# Multipole emission by a Dirac electron: from the plane wave to the clock line of Ca⁺

## Premises and conventions

One electron of mass $m$ and charge $-e$ moves about a fixed nucleus in a static, local, central potential energy $V(r)$:

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r).$$

Units are SI. The Dirac matrices $\boldsymbol\alpha,\beta$ are in the standard representation, and the plain letter $\alpha=e^2/4\pi\varepsilon_0\hbar c$ is the fine-structure constant. We write $\lambda_C=\hbar/mc$, $a_0=\lambda_C/\alpha$ and $E_h=\alpha^2mc^2$.

The electron passes from a bound level $a$ to a lower one $b$, with angular momenta $J_a,J_b$ and projections $m_a,m_b$. The photon has $\hbar\omega=E_a-E_b$ and $k=\omega/c$. The radiation field starts in the vacuum of free space. The coupling is treated in first order, and the rate $A$ is taken to satisfy $A\ll\omega$. Rates are summed over $m_b$ and averaged over $m_a$, which is denoted by $\overline{\sum}=(2J_a+1)^{-1}\sum_{m_am_b}$.

The spherical harmonics $Y_{L\mu}$ have Condon–Shortley phases, $C_{L\mu}=\sqrt{4\pi/(2L+1)}\,Y_{L\mu}$, and $\boldsymbol\ell=-i\,\mathbf r\times\nabla$. The spherical Bessel functions $j_L$ have the argument $x=kr$. A prime differentiates a function with respect to its own argument. Reduced matrix elements are defined by

$$\langle b|q_{L\mu}|a\rangle=(-1)^{J_b-m_b}\begin{pmatrix}J_b&L&J_a\\-m_b&\mu&m_a\end{pmatrix}\langle b\|q_L\|a\rangle .$$

At each **Predict**, settle on an answer before reading on.

## Problem 1. Emission into plane waves

In a box of volume $\mathcal V$ the quantised transverse vector potential is

$$\mathbf A=\sum_{\mathbf k,\boldsymbol\epsilon}\sqrt{\frac{\hbar}{2\varepsilon_0ck\mathcal V}}\left(\boldsymbol\epsilon\,\hat a_{\mathbf k\boldsymbol\epsilon}\,e^{i\mathbf k\cdot\mathbf r}+\boldsymbol\epsilon^*\hat a^\dagger_{\mathbf k\boldsymbol\epsilon}\,e^{-i\mathbf k\cdot\mathbf r}\right).$$

The replacement $\mathbf p\to\mathbf p+e\mathbf A$ gives the coupling $ec\,\boldsymbol\alpha\cdot\mathbf A$. Find the total rate of one-photon emission.

**Predict.** The matrix element of $\boldsymbol\alpha\,e^{-i\mathbf k\cdot\mathbf r}$ is a pure number. Which combination of $\alpha$ and $\omega$ must multiply its square?

**Solution.** The creation operator gives the amplitude $ec\sqrt{\hbar/2\varepsilon_0\omega\mathcal V}\;\boldsymbol\epsilon^*\cdot\mathbf F$, where

$$\mathbf F(\hat{\mathbf k})=\langle b|\boldsymbol\alpha\,e^{-i\mathbf k\cdot\mathbf r}|a\rangle .$$

For one polarisation there are $\mathcal V\omega^2d\Omega/(2\pi)^3\hbar c^3$ photon states per unit energy. Fermi's golden rule gives

$$dA=\frac{2\pi}{\hbar}\,\frac{e^2c^2\hbar}{2\varepsilon_0\omega\mathcal V}\,\frac{\mathcal V\omega^2}{(2\pi)^3\hbar c^3}\,|\boldsymbol\epsilon^*\cdot\mathbf F|^2d\Omega=\frac{\alpha\omega}{2\pi}\,|\boldsymbol\epsilon^*\cdot\mathbf F|^2d\Omega .$$

The two polarisations span the plane perpendicular to $\mathbf k$, so their sum selects the transverse part $\mathbf F_\perp$:

$$A=\frac{\alpha\omega}{2\pi}\,\overline{\sum}\int|\mathbf F_\perp|^2\,d\Omega_k .\tag{1}$$

The factor is $\alpha\omega$: one power of $\alpha$ from the squared vertex, and $\omega$ to make a rate.

## Problem 2. Splitting the rate into multipoles

For $L\ge1$ define the vector spherical harmonics $\mathbf X_{L\mu}=\boldsymbol\ell Y_{L\mu}/\sqrt{L(L+1)}$. The fields $\mathbf X_{L\mu}(\hat{\mathbf k})$ and $\hat{\mathbf k}\times\mathbf X_{L\mu}(\hat{\mathbf k})$ form a complete orthonormal set of tangent fields on the unit sphere. Use them to do the integral in (1).

**Predict.** Do different multipoles interfere in the total rate?

**Solution.** The field $\mathbf F_\perp$ is tangent to the sphere, and the complex conjugates of the basis fields are also a complete orthonormal set. Parseval's theorem gives

$$\int|\mathbf F_\perp|^2d\Omega_k=\sum_{L\mu}\left(\Big|\int\mathbf X_{L\mu}\cdot\mathbf F\,d\Omega_k\Big|^2+\Big|\int(\hat{\mathbf k}\times\mathbf X_{L\mu})\cdot\mathbf F\,d\Omega_k\Big|^2\right).$$

There are no cross terms, so the multipoles do not interfere once all directions are summed.

Rayleigh's expansion of the plane wave gives

$$\int Y_{L\mu}(\hat{\mathbf k})\,e^{-i\mathbf k\cdot\mathbf r}d\Omega_k=4\pi(-i)^Lj_L\,Y_{L\mu}(\hat{\mathbf r}).$$

The plane wave is unchanged when $\mathbf k$ and $\mathbf r$ are rotated together, so $\boldsymbol\ell_r$ acts on it as $-\boldsymbol\ell_k$. Apply $\boldsymbol\ell_r$ to both sides and integrate by parts on the sphere. Then take the curl of the result. The two steps give

$$\int\mathbf X_{L\mu}\,e^{-i\mathbf k\cdot\mathbf r}d\Omega_k=4\pi(-i)^L\,\mathbf a^M_{L\mu},\qquad \mathbf a^M_{L\mu}=j_L\,\mathbf X_{L\mu}(\hat{\mathbf r}),$$

$$\int\hat{\mathbf k}\times\mathbf X_{L\mu}\,e^{-i\mathbf k\cdot\mathbf r}d\Omega_k=-4\pi(-i)^L\,\mathbf a^E_{L\mu},\qquad \mathbf a^E_{L\mu}=\frac{\nabla\times\mathbf a^M_{L\mu}}{ik}.$$

These are the magnetic and electric multipole fields. Inserting them in (1) produces the factor $(4\pi)^2/2\pi=8\pi$:

$$A=8\pi\alpha\omega\sum_{T=E,M}\;\sum_{L\mu}\overline{\sum}\;\big|\langle b|\boldsymbol\alpha\cdot\mathbf a^T_{L\mu}|a\rangle\big|^2 .\tag{2}$$

## Problem 3. Finding the charge density in the electric amplitude

Separate a gradient from $\mathbf a^E_{L\mu}$ and evaluate its matrix element with the Dirac equation. Abbreviate $Y=Y_{L\mu}$.

**Solution.** For $f=j_LY$ use the identity $\nabla\times(\mathbf r\times\nabla f)=\mathbf r\,\nabla^2f-\nabla\,\partial_r(rf)$, together with $\nabla^2f=-k^2f$ and Bessel's equation. This gives

$$\mathbf a^E_{L\mu}=\sqrt{\frac{L+1}{L}}\left[\frac{Lj_L}{x}\,Y\hat{\mathbf r}+\frac{(xj_L)'}{x}\,\frac{r\nabla Y}{L+1}\right].$$

Compare the bracket with $k^{-1}\nabla f=j_L'\,Y\hat{\mathbf r}+(j_L/x)\,r\nabla Y$. By the recurrence $j_L'=Lj_L/x-j_{L+1}$, the radial coefficients differ by $j_{L+1}$ and the tangential ones by $-j_{L+1}/(L+1)$. Hence

$$\mathbf a^E_{L\mu}=\sqrt{\frac{L+1}{L}}\left[\frac{\nabla(j_LY)}{k}+j_{L+1}\left(Y\hat{\mathbf r}-\frac{r\nabla Y}{L+1}\right)\right].$$

**Predict.** The gradient term starts with $k^{L-1}$. Which power of $k$ will remain when $\boldsymbol\alpha$ has been eliminated from it?

A local potential commutes with $f$, so $[H,f]=-i\hbar c\,\boldsymbol\alpha\cdot\nabla f$. Between eigenstates of $H$,

$$\langle b|\boldsymbol\alpha\cdot\nabla f|a\rangle=\frac{i(E_b-E_a)}{\hbar c}\langle b|f|a\rangle=-ik\,\langle b|f|a\rangle .$$

The energy difference supplies one more factor $k$, and the term now starts with $k^L$:

$$\langle b|\boldsymbol\alpha\cdot\mathbf a^E_{L\mu}|a\rangle=-i\sqrt{\frac{L+1}{L}}\;\Big\langle b\Big|\,j_LY+i\,j_{L+1}\,\boldsymbol\alpha\cdot\Big(Y\hat{\mathbf r}-\frac{r\nabla Y}{L+1}\Big)\Big|a\Big\rangle .\tag{3}$$

The first term is an integral over the transition charge density $\psi_b^\dagger\psi_a$. No expansion in $kr$ has been made.

## Problem 4. The relativistic multipole rate

Define operators $q_{L\mu}$ of dimension (length)$^L$, scaled so that the first term of the electric one starts with $r^LC_{L\mu}$. Express the rate through their reduced matrix elements.

**Predict.** Which power of $k$ will stand in front?

**Solution.** Since $j_L$ starts with $x^L/(2L+1)!!$, put $N_L=(2L+1)!!/k^L$ and define

$$q^E_{L\mu}=N_L\left[j_L\,C_{L\mu}+i\,j_{L+1}\,\boldsymbol\alpha\cdot\Big(\hat{\mathbf r}\,C_{L\mu}-\frac{r\nabla C_{L\mu}}{L+1}\Big)\right],$$

$$q^M_{L\mu}=-i\,N_L\,j_L\,\frac{\boldsymbol\alpha\cdot(\boldsymbol\ell C_{L\mu})}{L+1}.\tag{4}$$

By (3) and the definition of $\mathbf a^M_{L\mu}$, both types obey

$$\big|\langle b|\boldsymbol\alpha\cdot\mathbf a^T_{L\mu}|a\rangle\big|^2=\frac{L+1}{L}\,\frac{2L+1}{4\pi}\,\frac{|\langle b|q^T_{L\mu}|a\rangle|^2}{N_L^2}.$$

The squared $3j$ symbols sum to one over $m_a$, $m_b$ and $\mu$. With $\omega=ck$, each multipole in (2) therefore contributes

$$\boxed{A(TL)=2\alpha c\,\frac{(L+1)(2L+1)}{L\,[(2L+1)!!]^2}\;k^{2L+1}\,\frac{|\langle b\|q^T_L\|a\rangle|^2}{2J_a+1}}\tag{5}$$

The power is $2L+1$, of which $2L$ comes from $N_L^{-2}$ and one from $\omega$. Equation (5) holds for any $kr$, because the operators (4) retain the full Bessel functions.

## Problem 5. Reduction to radial integrals

Write the states as

$$\psi=\frac1r\begin{pmatrix}P\,\Omega_{\kappa m}\\ iQ\,\Omega_{-\kappa m}\end{pmatrix},\qquad\int_0^\infty(P^2+Q^2)\,dr=1,$$

with real $P,Q$. Here $J=|\kappa|-\tfrac12$, and the orbital number is $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$. The spherical spinors obey $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa m}$ and $\boldsymbol\sigma\cdot\boldsymbol\ell\,\Omega_{\kappa m}=-(\kappa+1)\Omega_{\kappa m}$. Find the reduced matrix elements and the selection rules.

**Predict.** Can the magnetic amplitude contain the product $P_bP_a$ of two large components?

**Solution.** It cannot, because $\boldsymbol\alpha$ connects upper with lower components. For a vector field $\mathbf v$,

$$\langle b|\boldsymbol\alpha\cdot\mathbf v|a\rangle=i\int\Big[P_bQ_a\langle\kappa_b|\boldsymbol\sigma\cdot\mathbf v|{-\kappa_a}\rangle-Q_bP_a\langle-\kappa_b|\boldsymbol\sigma\cdot\mathbf v|\kappa_a\rangle\Big]dr,$$

where the inner brackets are spin-angular integrals. With $C=C_{L\mu}$, three relations evaluate them:

$$\boldsymbol\sigma\cdot(\boldsymbol\ell C)=[\boldsymbol\sigma\cdot\boldsymbol\ell,C],\qquad\boldsymbol\sigma\cdot r\nabla C=-\boldsymbol\sigma\cdot\hat{\mathbf r}\,[\boldsymbol\sigma\cdot\boldsymbol\ell,C],$$

$$\langle\kappa_1|[\boldsymbol\sigma\cdot\boldsymbol\ell,C]|\kappa_2\rangle=(\kappa_2-\kappa_1)\langle\kappa_1|C|\kappa_2\rangle .$$

Reversing the signs of both $\kappa$ leaves an element of $C$ unchanged, since $\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with $C$ and squares to one. Put $S=P_bQ_a+Q_bP_a$ and $D=P_bQ_a-Q_bP_a$. The radial integrands are then

$$\begin{aligned}\boldsymbol\alpha\cdot\hat{\mathbf r}\,C&\;\to\;-iD\,\langle\kappa_b|C|\kappa_a\rangle,\\ \boldsymbol\alpha\cdot r\nabla C&\;\to\;i(\kappa_b-\kappa_a)S\,\langle\kappa_b|C|\kappa_a\rangle,\\ \boldsymbol\alpha\cdot(\boldsymbol\ell C)&\;\to\;-i(\kappa_a+\kappa_b)S\,\langle\kappa_b|C|{-\kappa_a}\rangle .\end{aligned}$$

Substitution in (4) gives $\langle b\|q^E_L\|a\rangle=\langle\kappa_b\|C_L\|\kappa_a\rangle R^E_L$ and $\langle b\|q^M_L\|a\rangle=\langle\kappa_b\|C_L\|{-\kappa_a}\rangle R^M_L$, with

$$R^E_L=N_L\int_0^\infty\Big\{j_L\,(P_bP_a+Q_bQ_a)+j_{L+1}\Big[D+\frac{\kappa_b-\kappa_a}{L+1}\,S\Big]\Big\}dr,\tag{6}$$

$$R^M_L=-N_L\,\frac{\kappa_a+\kappa_b}{L+1}\int_0^\infty j_L\,S\,dr.\tag{7}$$

The $3j$ symbol requires $|J_a-J_b|\le L\le J_a+J_b$. The parity of $C_L$ is $(-1)^L$, and $\kappa_a\to-\kappa_a$ changes $l_a$ by one. Thus $l_a+l_b+L$ must be even for $EL$ and odd for $ML$.

## Problem 6. The long-wavelength limit

(a) Let $kr\ll1$ wherever the wave functions contribute. (b) Let the electron also be nonrelativistic. (c) Specialise the rate to a final $s_{1/2}$ level.

**Predict.** Does step (a) remove the small components from the electric amplitude?

**Solution.** (a) The series of the Bessel functions give

$$N_Lj_L=r^L\Big[1-\frac{x^2}{2(2L+3)}+\dots\Big],\qquad N_Lj_{L+1}=r^L\Big[\frac{x}{2L+3}+\dots\Big].\tag{8}$$

At leading order in $kr$, therefore,

$$\boxed{q^E_{L\mu}\to r^LC_{L\mu}},\qquad R^E_L\to\int_0^\infty r^L(P_bP_a+Q_bQ_a)\,dr .$$

The small components remain: this limit concerns the size of the orbit relative to the wavelength, and the states are still Dirac states.

(b) The radial Dirac equations are

$$\hbar c\Big(P'+\frac{\kappa P}{r}\Big)=(E+mc^2-V)\,Q,\qquad\hbar c\Big(Q'-\frac{\kappa Q}{r}\Big)=-(E-mc^2-V)\,P.\tag{9}$$

For $|E-mc^2-V|\ll mc^2$ the first gives $Q=\tfrac12\lambda_C(P'+\kappa P/r)$. The product $Q_bQ_a$ is then of second order in $\lambda_C$, and

$$S=\frac{\lambda_C}{2}\Big[(P_bP_a)'+\frac{\kappa_a+\kappa_b}{r}P_bP_a\Big].$$

Define $I_n=\int_0^\infty r^nP_bP_a\,dr$. An integration by parts, with vanishing boundary terms for bound states, gives at leading order

$$R^E_L=I_L,\qquad R^M_L=-\frac{\lambda_C}{2}\,\frac{(\kappa_a+\kappa_b)(\kappa_a+\kappa_b-L)}{L+1}\,I_{L-1}.\tag{10}$$

(c) For $\kappa_b=-1$ the final spinor is a spin state times $Y_{00}$, and $Y_{00}C_{L\mu}=Y_{L\mu}/\sqrt{2L+1}$. The products of the $Y_{L\mu}$ with the two spin states span all spinors with $l=L$. For an allowed multipole the initial spinor in the angular factor ($\kappa_a$ or $-\kappa_a$) is one of these. The squared elements of $C_{L\mu}$, summed over $m_b$ and $\mu$, thus give $1/(2L+1)$ for each $m_a$. The squared reduced element is $(2J_a+1)/(2L+1)$, and (5) becomes

$$A(TL)=\frac{2(L+1)}{L\,[(2L+1)!!]^2}\;\alpha c\,k^{2L+1}\,(R^T_L)^2 .\tag{11}$$

The numerical coefficient is $4/9$ for $L=1$ and $1/75$ for $L=2$. Step (c) used neither (a) nor (b), so (11) may be combined with (6) and (7) as well as with (10).

## Problem 7. The hydrogenic line $2p\to1s$

Take a point nucleus, $V=-Z\alpha\hbar c/r$. (a) Find the $E1$ rate for $Z\alpha\ll1$. (b) Find the rate of $2p_{3/2}\to1s_{1/2}$ at $Z$ = 80 without either limit of Problem 6.

**Predict.** The photon energy scales as $Z^2$ and the radius as $1/Z$. How do $kr$ and the rate scale?

**Solution.** (a) With $a_Z=a_0/Z$, the Schrödinger functions are

$$P_{1s}=\frac{2r}{a_Z^{3/2}}\,e^{-r/a_Z},\qquad P_{2p}=\frac{r^2}{2\sqrt6\,a_Z^{5/2}}\,e^{-r/2a_Z}.$$

The photon energy is $\hbar\omega=\tfrac38(Z\alpha)^2mc^2$, so $ka_Z=\tfrac38Z\alpha$. The condition $Z\alpha\ll1$ thus gives the long-wavelength limit together with the nonrelativistic one. The radial integral is

$$I_1=\frac{4!}{\sqrt6}\Big(\frac23\Big)^5a_Z,\qquad I_1^2=\frac{2^{15}}{3^9}\,a_Z^2 .$$

Equation (11), with $a_Z=\lambda_C/Z\alpha$, gives for either $J_a$

$$A=\frac49\Big(\frac38\Big)^3\frac{2^{15}}{3^9}\,\alpha(Z\alpha)^4\,\frac{mc^2}{\hbar}=\Big(\frac23\Big)^8\alpha\,(Z\alpha)^4\,\frac{mc^2}{\hbar}.\tag{12}$$

This is 6.27 × 10⁸ s$^{-1}$ times $Z^4$: a factor $Z^6$ from $k^3$ and $Z^{-2}$ from $I_1^2$.

(b) Both states are nodeless, with $\kappa_b=-1$ and $\kappa_a=-2$. Substitution shows that (9) is solved by

$$P\propto r^\gamma e^{-Z\alpha r/|\kappa|\lambda_C},\qquad Q=-\frac{Z\alpha}{|\kappa|+\gamma}\,P,\qquad E=\frac{\gamma}{|\kappa|}\,mc^2,$$

where $\gamma=\sqrt{\kappa^2-(Z\alpha)^2}$. The photon energy is 73.9 keV, and the selection rules allow $E1$ and $M2$. Normalising the functions and integrating (6) and (7) numerically gives the first three rows below. The fourth follows from inserting the same spinors directly in (1).

| Calculation | Rate in s$^{-1}$ |
|---|---|
| $E1$, from (6) and (11) | 2.3360 × 10¹⁶ |
| $M2$, from (7) and (11) | 8.76 × 10¹³ |
| Sum of the two multipoles | 2.3448 × 10¹⁶ |
| Plane waves, from (1) | 2.3448 × 10¹⁶ |
| Limiting formula (12) | 2.5675 × 10¹⁶ |

The two multipoles add up to the plane-wave rate, as (2) requires. Their sum is 0.913 times the value of the limiting formula.

The plot below follows the $2p_{3/2}\to1s_{1/2}$ rate for a point nucleus as a function of $Z$, divided by the limiting formula (12), which all curves approach at small $Z$. With Dirac states but only the long-wavelength operator of Problem 6(a), the $E1$ rate at $Z$ = 80 is 1.07 times the limiting value. Keeping the full Bessel functions in (6) reverses the sign of the deviation, and adding $M2$ makes up only a small part of the deficit.

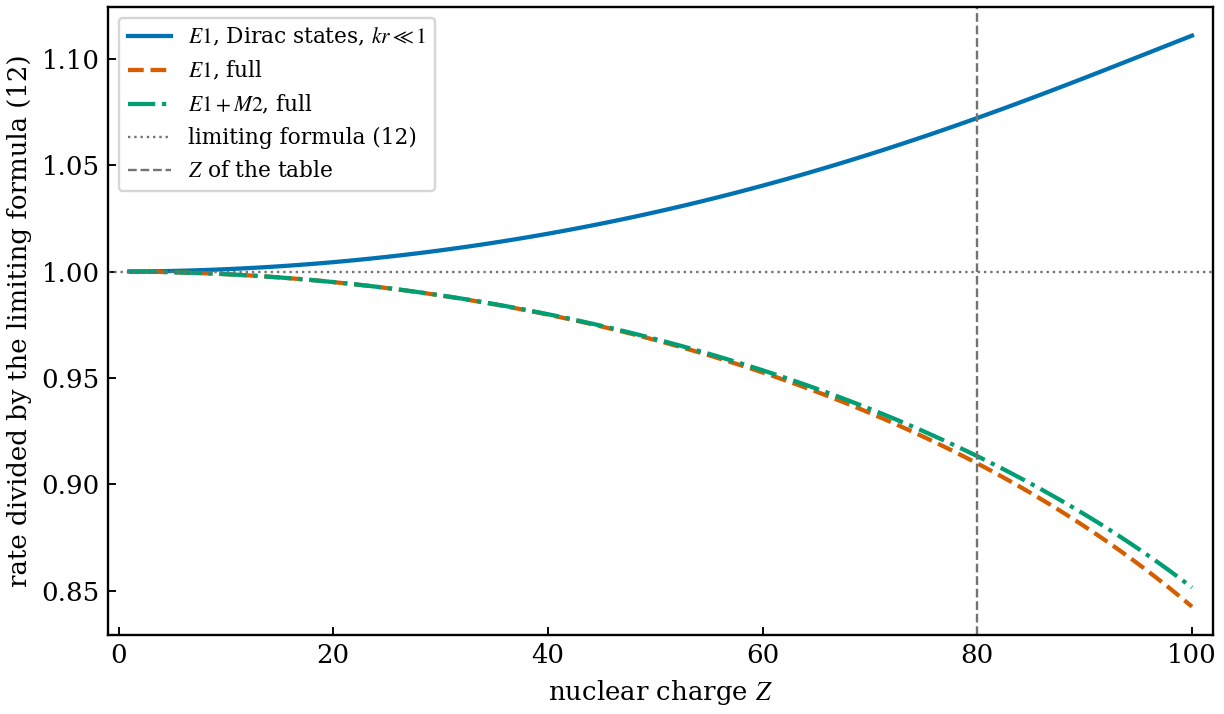

## Problem 8. The clock line $3d_{5/2}\to4s_{1/2}$ of Ca⁺

Model the ion as one nonrelativistic valence electron outside a frozen closed-shell core of zero angular momentum. At large distance $V=-Z_c\alpha\hbar c/r$ with $Z_c=2$. Assume a $4s$ binding energy $B_b$ = 12 eV and a transition energy $\hbar\omega$ = 1.7 eV, so that the $3d$ binding energy is $B_a=B_b-\hbar\omega$. Both energies are round assumed parameters, and the numbers below belong to the model.

(a) Find the allowed multipoles and the ratio of their rates at long wavelength. (b) Evaluate the rate with trial functions $P\propto r^\nu e^{-\zeta r/a_0}$ that have the large-distance form of the bound states. (c) Check the premise $kr\ll1$.

**Predict.** Which multipoles survive, and will their ratio depend on the radial functions?

**Solution.** (a) Here $\kappa_a=-3$ and $\kappa_b=-1$. The triangle rule allows $L=2$ and $L=3$. Since $l_a+l_b=2$ is even, these are $E2$ and $M3$, and there is no dipole amplitude. Equation (10) gives $R^E_2=I_2$ and $R^M_3=-\tfrac72\lambda_CI_2$. From (11),

$$A(E2)=\frac{\alpha c\,k^5I_2^2}{75},\qquad A(M3)=\frac{8}{3\,(7!!)^2}\Big(\frac72\Big)^2\alpha c\,k^7\lambda_C^2I_2^2 .\tag{13}$$

Both rates contain the same integral, which cancels in the ratio:

$$\frac{A(M3)}{A(E2)}=\frac29\Big(\frac{\hbar\omega}{mc^2}\Big)^2 .$$

At the assumed transition energy, which corresponds to a wavelength of 729 nm, this ratio is 2.46 × 10⁻¹². To the three figures used below, the rate of the line is the $E2$ rate.

(b) For the trial function,

$$\frac{P''}{P}=\frac{\zeta^2}{a_0^2}-\frac{2\nu\zeta}{a_0r}+\frac{\nu(\nu-1)}{r^2}.$$

Matching the constant and the $1/r$ term to the radial Schrödinger equation with binding energy $B$ gives

$$\zeta=\sqrt{2B/E_h},\qquad\nu=Z_c/\zeta .$$

For $4s$ the values are $\zeta_b$ = 0.939 and $\nu_b$ = 2.13. For $3d$ they are $\zeta_a$ = 0.870 and $\nu_a$ = 2.30. As a further assumption of the model, these nodeless functions stand in for the eigenfunctions of $V$ at all $r$ in the integrals $I_n$. Normalising them and putting $s=\nu_a+\nu_b$ gives

$$I_n=a_0^n\,\frac{(2\zeta_a)^{\nu_a+1/2}\,(2\zeta_b)^{\nu_b+1/2}}{\sqrt{\Gamma(2\nu_a+1)\,\Gamma(2\nu_b+1)}}\;\frac{\Gamma(s+n+1)}{(\zeta_a+\zeta_b)^{s+n+1}} .\tag{14}$$

Thus $I_2$ = 10.5 $a_0^2$. The reduced matrix element in (5) has the magnitude $\sqrt{6/5}\,I_2$ = 11.5 $a_0^2$, and (13) gives $A(E2)$ = 1.20 s$^{-1}$.

**Predict.** Is the first correction to $N_2j_2\to r^2$ linear or quadratic in $kr$, and does it raise or lower the integral?

(c) By (8) it is quadratic and lowers the integral, replacing $I_2$ by $I_2-k^2I_4/14$. Equation (14) gives

$$\frac{I_4}{I_2}=\frac{(s+3)(s+4)}{(\zeta_a+\zeta_b)^2}\,a_0^2 .$$

The root-mean-square radius of the quadrupole integrand is therefore $\sqrt{I_4/I_2}$ = 4.37 $a_0$, and $k$ times this radius is 0.00199. The premise $kr\ll1$ is met, and this correction lowers $I_2$ by the fraction 2.8 × 10⁻⁷.

If $4s_{1/2}$ is taken as the sole final level, the model's $3d_{5/2}$ level has the lifetime $1/A$ = 0.832 s. With a stable lower level, the clock line has the natural full width $A/2\pi$ = 0.191 Hz. Its quality factor is $\omega/A$ = 2.15 × 10¹⁵, so the premise $A\ll\omega$ is met as well.